Two parallel cylindrical holes, each 0.30 µm in radius, are separated by a crystal wall 0.20 µm thick at its narrowest. Oxidation is to narrow both bores to half their radius. How much of the wall survives?

The curves below are calculated for long circular cylinders that start bare at radius $a_0$. The oxide is incompressible and flows only radially, and each volume of crystal yields a fixed, larger volume $\gamma$ of oxide. Here $a$ is the radius of the crystal/oxide interface and $b$ that of the gas/oxide surface. No curve is drawn for $a_0=0.30$ µm.

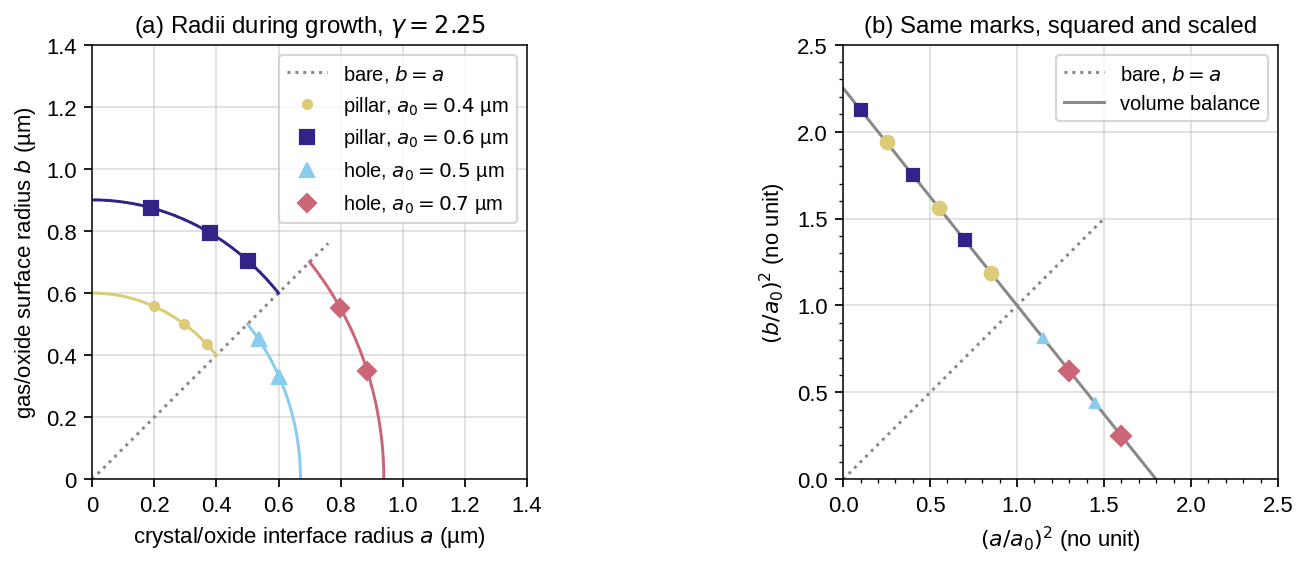

The four separate arcs in (a) show why a missing size matters: each cylinder has its own. In (b) their marks fall on one straight line, with the colours interleaved on each side of the crossing. Starting size has dropped out, so a mark from the 0.7 µm hole can serve for ours. Rate constants set how fast a cylinder moves along the line, but not the line itself.

**Reading.** A halved bore means $(b/a_0)^2=0.25$. The lowest salmon diamond sits at that height, with $(a/a_0)^2=1.60\pm0.03$; the margin includes the error in judging the height. The square root halves the relative error:

$$\frac{a}{a_0}=1.265\pm0.012 .$$

For $a_0=0.30$ µm, the interface has advanced $0.080\pm0.004$ µm into each side of the wall. What remains is

$$0.20-2(0.265)(0.30)=0.041\pm0.007\ \text{µm}.$$

**What curvature changes.** The line also holds the flat rule. Where it crosses the dotted line, the oxide is still very thin compared with the radius, so the surface is effectively flat, and the steepness gives the gas surface's advance per consumed depth. The line meets the axes at 2.25 and 1.80, each to $\pm0.03$, so the ratio is $1.25\pm0.03$. Moving a flat gas surface by the required 0.15 µm would cost 0.12 µm of crystal per side, more than the whole wall in total. The cylindrical wall survives because the displaced oxide is crowded onto a shrinking perimeter, so each consumed layer closes more of the bore.

**A new case.** Now take two parallel pillars, also with $a_0=0.30$ µm, separated by a gap of 0.30 µm. Each core is to be thinned to half its radius. The flat rule moves each gas surface outward by $1.25\times0.15=0.19$ µm, enough to make the oxides meet.

For the cylindrical answer, find the uppermost yellow circle in (b), at $(a/a_0)^2=0.25$, and read its height $Y$. The gap left is

$$0.30-2(0.30)\left(\sqrt Y-1\right)\ \text{µm}.$$

Reading $Y$ to $\pm0.03$ fixes this gap to about $\pm0.007$ µm, and the result is positive: the pillars stay apart. Around a pillar, the displaced oxide spreads over a growing perimeter.